# Power-law enhancement of dissipative tunnelling at low temperature

## Statement

A coordinate $q$ of mass $M$ tunnels out of a metastable well while coupled to a harmonic bath at temperature $T$. Write $\theta=\hbar/k_BT$. The premises are the following.

1. **Coupling.** The Hamiltonian is
$$H=\frac{p^2}{2M}+V(q)+\sum_j\left[\frac{p_j^2}{2m_j}+\frac{m_j\omega_j^2}{2}\Big(x_j-\frac{c_jq}{m_j\omega_j^2}\Big)^2\right],$$
so that $V$ is the potential with the bath relaxed.

2. **Potential.** The coordinate is measured from the metastable minimum: $V=\tfrac12M\omega_0^2q^2+U(q)$, with $U$ smooth and of order $q^3$. Beyond a barrier at $q>0$ the potential falls below zero, and an escaped particle does not return.

3. **Spectrum.** With $s>0$ and a cutoff $\omega_c$,
$$J(\omega)\equiv\frac{\pi}{2}\sum_j\frac{c_j^2}{m_j\omega_j}\,\delta(\omega-\omega_j)=\eta_s\,\omega^s e^{-\omega/\omega_c}.$$
Ohmic friction is the case $s=1$, with friction coefficient $\eta=\eta_1$.

4. **Rate.** The well is in thermal equilibrium, and the escape rate has the semiclassical form $k\propto e^{-S(\theta)/\hbar}$ with $S\gg\hbar$. Here $S(\theta)$ is the Euclidean action of the bounce, the stationary path of period $\theta$ in imaginary time $\tau$. The logarithm of a ratio of rates is kept to order $1/\hbar$ at fixed $\theta$, which leaves out the prefactor.

5. **Bounce.** As $\theta\to\infty$ the periodic bounce, centred at $\tau=0$, tends to the zero-temperature bounce $q_B(\tau)$ of action $S_B$. This path is even, positive, integrable and decreasing in $|\tau|$. The second variation of the action about it has no zero mode besides the translation $\dot q_B$.

**Result.** Let $\simeq$ mean that the ratio of the two sides tends to one in the limit considered. As $T\to0$,

$$\ln\frac{k(T)}{k(0)}\simeq\frac{\Gamma(s+1)\,\zeta(s+1)}{\pi}\,\frac{\eta_sQ^2}{\hbar}\left(\frac{k_BT}{\hbar}\right)^{s+1},\qquad Q=\int_{-\infty}^{\infty}q_B(\tau)\,d\tau, \tag{1}$$

where $\Gamma$ is the gamma function and $\zeta$ the Riemann zeta function. With $\zeta(2)=\pi^2/6$ and $\zeta(4)=\pi^4/90$,

$$\ln\frac{k(T)}{k(0)}\simeq\frac{\pi\eta Q^2}{6\hbar}\left(\frac{k_BT}{\hbar}\right)^2\qquad(s=1), \tag{2}$$

$$\ln\frac{k(T)}{k(0)}\simeq\frac{\pi^3\eta_3Q^2}{15\hbar}\left(\frac{k_BT}{\hbar}\right)^4\qquad(s=3). \tag{3}$$

The rate rises with temperature. The law is universal in this sense: the power is fixed by $s$, while the mass, the potential and the cutoff enter through the single quantity $Q$. Without the bath the logarithm is instead proportional to $e^{-\hbar\omega_0/k_BT}$.

## Proof

### Step 1. Elimination of the bath

Expand a periodic path as $q(\tau)=\theta^{-1}\sum_nq_ne^{i\nu_n\tau}$ with $\nu_n=2\pi n/\theta$, and expand $x_j$ likewise. Oscillator $j$ contributes to the Euclidean action

$$\frac{m_j}{2\theta}\sum_n\left[\nu_n^2|x_{jn}|^2+\omega_j^2\Big|x_{jn}-\frac{c_jq_n}{m_j\omega_j^2}\Big|^2\right].$$

The path integral over $x_j$ is Gaussian. Up to a factor independent of $q$, it replaces this expression by its minimum, which lies at $x_{jn}=c_jq_n/[m_j(\nu_n^2+\omega_j^2)]$ and equals

$$\frac1{2\theta}\sum_n\frac{c_j^2}{m_j\omega_j^2}\,\frac{\nu_n^2}{\nu_n^2+\omega_j^2}\,|q_n|^2.$$

Summing over $j$ and adding the action of the particle gives

$$S[q]=\int_{-\theta/2}^{\theta/2}\left[\tfrac12\,q\,Lq+U(q)\right]d\tau, \tag{4}$$

where the operator $L$ multiplies a Fourier component of frequency $\nu$ by

$$D(\nu)=M(\nu^2+\omega_0^2)+\xi(\nu),\qquad \xi(\nu)=\frac2\pi\int_0^\infty\frac{J(\omega)}{\omega}\,\frac{\nu^2}{\nu^2+\omega^2}\,d\omega. \tag{5}$$

The operator $L$ does not contain $\theta$, so temperature enters through the period of the path.

The Fourier transform of $e^{-\omega|\tau|}$ is $2\omega/(\nu^2+\omega^2)$. Hence $\xi(\nu)$ is a constant minus the transform of the memory kernel

$$K(\tau)=\frac1\pi\int_0^\infty J(\omega)\,e^{-\omega|\tau|}\,d\omega=\frac{\eta_s\,\Gamma(s+1)}{\pi\,(|\tau|+1/\omega_c)^{s+1}}. \tag{6}$$

### Step 2. The tail of the zero-temperature bounce

Stationarity of (4) on the infinite line gives

$$Lq_B=f,\qquad f(\tau)\equiv-U'(q_B(\tau)). \tag{7}$$

Since $D(0)=M\omega_0^2$, the zero-frequency component of this equation is

$$F\equiv\int_{-\infty}^\infty f\,d\tau=M\omega_0^2\,Q. \tag{8}$$

Equation (7) is equivalent to the convolution $q_B=G*f$, where $G$ has the transform $1/D(\nu)$. By (5), $D$ is positive for $\nu^2\ge0$ and its imaginary part has the sign of $\operatorname{Im}\nu^2$. Thus $1/D$ is analytic in $\nu^2$ off the negative real axis, and it vanishes at infinity. On the cut, $\operatorname{Im}D(-i\omega+0)=-J(\omega)$. Cauchy's theorem then gives

$$\frac1{D(\nu)}=\frac2\pi\int_0^\infty\frac{\omega\,\chi''(\omega)}{\nu^2+\omega^2}\,d\omega,\qquad \chi''(\omega)=\frac{J(\omega)}{|D(-i\omega+0)|^2},$$

and therefore

$$G(\tau)=\frac1\pi\int_0^\infty\chi''(\omega)\,e^{-\omega|\tau|}\,d\omega.$$

By Watson's lemma the behaviour of this integral at large $|\tau|$ is set by small $\omega$, where $\chi''\simeq J/(M\omega_0^2)^2$. Comparison with (6) gives

$$G(\tau)\simeq\frac{K(\tau)}{(M\omega_0^2)^2}\propto|\tau|^{-(s+1)}.$$

The source $f$ decays faster than $G$. Indeed, an integrable decreasing function is $O(|\tau|^{-1})$. If $q_B=O(|\tau|^{-b})$ with $b\ge1$, then $f=O(q_B^2)=O(|\tau|^{-2b})$, and $G*f$ decays with at least the smaller of the exponents $2b$ and $s+1$. Repeating the argument doubles $b$ until it reaches $s+1$, so that $f=O(|\tau|^{-2s-2})$.

In $\int G(\tau-\tau')f(\tau')\,d\tau'$ the region $|\tau'|<|\tau|/2$ now gives $FG(\tau)$ asymptotically, by dominated convergence. The rest is $O(|\tau|^{-2s-2})$ because $G$ is integrable. With (8),

$$q_B(\tau)\simeq FG(\tau)\simeq\frac{Q\,K(\tau)}{M\omega_0^2}\qquad(|\tau|\to\infty). \tag{9}$$

### Step 3. The action at a large finite period

Build a periodic trial path from copies of the bounce:

$$\bar q(\tau)=\sum_{m=-\infty}^{\infty}q_B(\tau+m\theta)=q_B(\tau)+r(\tau).$$

Here $r$ is the sum over $m\ne0$. By (9) the sum converges, and $r=O(\epsilon)$ throughout the cell $|\tau|\le\theta/2$, with $\epsilon=(\omega_0\theta)^{-(s+1)}$. Define the overlap

$$I=\int_{-\infty}^\infty f\,r\,d\tau=\sum_{m\ne0}\int_{-\infty}^\infty f(\tau)\,q_B(\tau+m\theta)\,d\tau. \tag{10}$$

*Quadratic part.* The operator $L$ is linear and invariant under translations, so $L\bar q=\sum_mf(\tau+m\theta)$. Because $\bar q$ is periodic, this sum unfolds the integral over the cell into one over the line:

$$\frac12\int_{\rm cell}\bar q\,L\bar q\,d\tau=\frac12\int_{-\infty}^\infty\bar q\,f\,d\tau=\frac12\int_{-\infty}^\infty q_B\,Lq_B\,d\tau+\frac I2.$$

*Anharmonic part.* Taylor's theorem gives $U(q_B+r)=U(q_B)-fr+O\big((q_B+r)\,r^2\big)$, since $U''=O(q)$. The integral of $q_B+r$ over a cell is $Q$, so the remainder integrates to $O(\epsilon^2)$. Outside the cell $f$ is $O(\epsilon^2)$ and falls as $|\tau|^{-2s-2}$, so extending the first two terms to the line costs another $O(\epsilon^2)$. Thus

$$\int_{\rm cell}U(\bar q)\,d\tau=\int_{-\infty}^\infty U(q_B)\,d\tau-I+O(\epsilon^2).$$

The two parts add to $S[\bar q]=S_B-I/2+O(\epsilon^2)$.

*From the trial path to the periodic bounce.* In the cell, $\bar q$ fails to satisfy the equation of motion by the residual

$$L\bar q+U'(\bar q)=U'(q_B+r)-U'(q_B)+\sum_{m\ne0}f(\tau+m\theta)=O(\epsilon\,q_B)+O(\epsilon^2).$$

This residual has a square-integral norm of order $\epsilon$. It is even, whereas the translation mode is odd, so by premise 5 the second variation can be inverted on it. The correction to the path is then $O(\epsilon)$. The correction to the action is of the order of the residual times the correction to the path, that is $O(\epsilon^2)$. Hence

$$S(\theta)=S_B-\frac I2+O(\epsilon^2). \tag{11}$$

### Step 4. Evaluation of the overlap

Each integral in (10) is a convolution of the kind treated in Step 2, taken at the large argument $m\theta$. By (8) and (9),

$$\int_{-\infty}^\infty f(\tau)\,q_B(\tau+m\theta)\,d\tau\simeq F\,q_B(m\theta)\simeq Q^2K(m\theta).$$

The stiffness $M\omega_0^2$ has cancelled. The estimate is uniform in $m$ because $|m\theta|\ge\theta$, and the terms $m$ and $-m$ are equal. The overlap is of order $\epsilon$ and so dominates the remainder in (11). Premise 4 now gives

$$\ln\frac{k(T)}{k(0)}=\frac{S_B-S(\theta)}{\hbar}\simeq\frac{Q^2}{\hbar}\sum_{m=1}^\infty K(m\theta)=\frac{Q^2}{\pi\hbar}\int_0^\infty\frac{J(\omega)}{e^{\omega\theta}-1}\,d\omega. \tag{12}$$

The last form follows from (6) by summing a geometric series. It expresses the enhancement as the spectral density weighted with the thermal occupation of the bath modes.

For $\omega_c\theta\to\infty$, equation (6) gives $K(m\theta)\simeq\eta_s\Gamma(s+1)/[\pi(m\theta)^{s+1}]$. Inserting this in (12), with $\sum_{m\ge1}m^{-(s+1)}=\zeta(s+1)$ and $1/\theta=k_BT/\hbar$, proves (1).

### Step 5. The well without a bath

For $J=0$ the Green function is $G=e^{-\omega_0|\tau|}/2M\omega_0$. The convolution $q_B=G*f$ then has the tail

$$q_B\simeq Ae^{-\omega_0|\tau|},\qquad 2M\omega_0A=\int_{-\infty}^\infty f(\tau)\,e^{\omega_0\tau}\,d\tau.$$

The terms dropped in Step 3 are at least cubic in the size of this tail at the edge of the cell, so they are $O(e^{-3\omega_0\theta/2})$. The terms $m=\pm1$ dominate (10), and since $f$ is even each tends to $2M\omega_0A^2e^{-\omega_0\theta}$. Therefore

$$\ln\frac{k(T)}{k(0)}\simeq\frac{2M\omega_0A^2}{\hbar}\,e^{-\hbar\omega_0/k_BT}\qquad(J=0). \tag{13}$$

In both cases the temperature dependence follows the tail of the bounce: an exponential tail gives (13), and the algebraic tail (9) gives (1).

## Illustration: a model of Li⁺ reorientation in KCl

**Defect.** Let $q$ be the reorientation coordinate of a Li⁺ ion of mass 7 amu. The model assumes that a static bias makes one orientation metastable, and that the ion leaves it without return over the cubic potential

$$V=\tfrac12M\omega_0^2q^2\,(1-q/q_0).$$

The assumed parameters are $\hbar\omega_0$ = 5 meV and $q_0$ = 1.5 Å. The barrier height is $2M\omega_0^2q_0^2/27$ = 6.98 meV.

**Phonons.** The ion couples to the shear strain at its site through the energy $-gq\,(\partial_xu_y+\partial_yu_x)$, where $\mathbf u$ is the displacement field. The coupling $g$ = 0.1 eV/Å and the cutoff $\hbar\omega_c$ = 15 meV are assumed. The host is modelled as an isotropic elastic medium of density $\rho$ and volume $\Omega$.

A mode of wave vector $\kappa\mathbf n$ and polarisation $\mathbf e$, with $\mathbf n$ and $\mathbf e$ unit vectors, has

$$\frac{c_j^2}{m_j}=\frac{g^2\kappa^2}{\rho\,\Omega}\,(n_xe_y+n_ye_x)^2.$$

For the longitudinal branch, $\mathbf e=\mathbf n$, the squared bracket averages over directions to $4/15$. Its sum over all three polarisations is $n_x^2+n_y^2$, with average $2/3$, which leaves $2/5$ for the two transverse branches together. Each branch has $\Omega\kappa^2d\kappa/2\pi^2$ modes in $d\kappa$, with $\omega=v\kappa$. The definition of $J$ then gives $s=3$ and

$$\eta_3=\frac{g^2}{4\pi\rho}\left(\frac{4}{15\,v_L^5}+\frac{2}{5\,v_T^5}\right).$$

The compiled values for KCl are the lattice constant $a$ = 6.29 Å (room temperature, Wikipedia) and the elastic constants $C_{11}$ = 40.78 GPa, $C_{12}$ = 6.9 GPa and $C_{44}$ = 6.33 GPa (Oses 2018). The model uses them unchanged at low temperature. Four formula units per cubic cell, with atomic masses of 39.098 amu and 35.453 amu, give $\rho$ = 1990 kg/m³. The sound speeds are taken from the Voigt averages

$$\rho v_L^2=\frac{3C_{11}+2C_{12}+4C_{44}}{5},\qquad \rho v_T^2=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

They are $v_L$ = 4030 m/s and $v_T$ = 2310 m/s, so that $\eta_3$ = 6.57 × 10⁻⁴² kg s.

**Bounce.** By (5), $0\le\xi(\nu)\le\delta M\,\nu^2$ with $\delta M=2\eta_3\omega_c/\pi$. Here $\delta M/M$ = 0.0082, and we work to first order in this ratio. Since (3) already contains $\eta_3$, the bounce is taken at zero coupling. It solves $\ddot q=\omega_0^2(q-3q^2/2q_0)$ and is

$$q_B=\frac{q_0}{\cosh^2(\omega_0\tau/2)},\qquad Q=\frac{4q_0}{\omega_0},\qquad A=4q_0,\qquad S_B=\frac{8}{15}M\omega_0q_0^2.$$

This gives $S_B/\hbar$ = 10.0 and $Q$ = 7.90 × 10⁻²³ m s.

**Enhancement.** Equation (3) becomes $\ln[k(T)/k(0)]\simeq(T/T_*)^4$ with $T_*$ = 45.4 K. Equation (13) becomes $60\,(S_B/\hbar)\,e^{-\hbar\omega_0/k_BT}$. For the model these two leading terms of $\ln[k(T)/k(0)]$ take the following values.

| $T$ (K) | With phonons, Eq. (3) | Without a bath, Eq. (13) |
|---|---|---|
| 1 | 2.4 × 10⁻⁷ | 3.8 × 10⁻²³ |
| 2 | 3.8 × 10⁻⁶ | 1.5 × 10⁻¹⁰ |
| 3 | 1.9 × 10⁻⁵ | 2.4 × 10⁻⁶ |

The two terms are equal at 3.5 K. Their ratio is proportional to $T^4e^{\hbar\omega_0/k_BT}$, so below this temperature the phonon term is the larger, by a factor that grows without bound as $T\to0$.

On cooling through 3.5 K, the exponential term of the well without a bath plunges below the phonon term, which falls only as $T^4$. The curves show these two leading terms of $\ln[k(T)/k(0)]$, Eqs. (13) and (3), on a logarithmic scale against temperature, for the Li⁺ model with $\hbar\omega_0$ = 5 meV, $q_0$ = 1.5 Å and, for the phonon term, $g$ = 0.1 eV/Å.

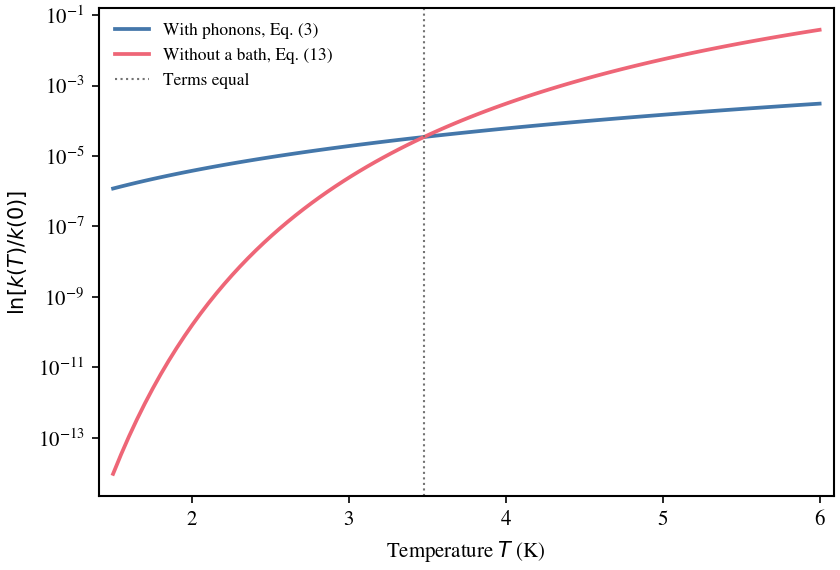

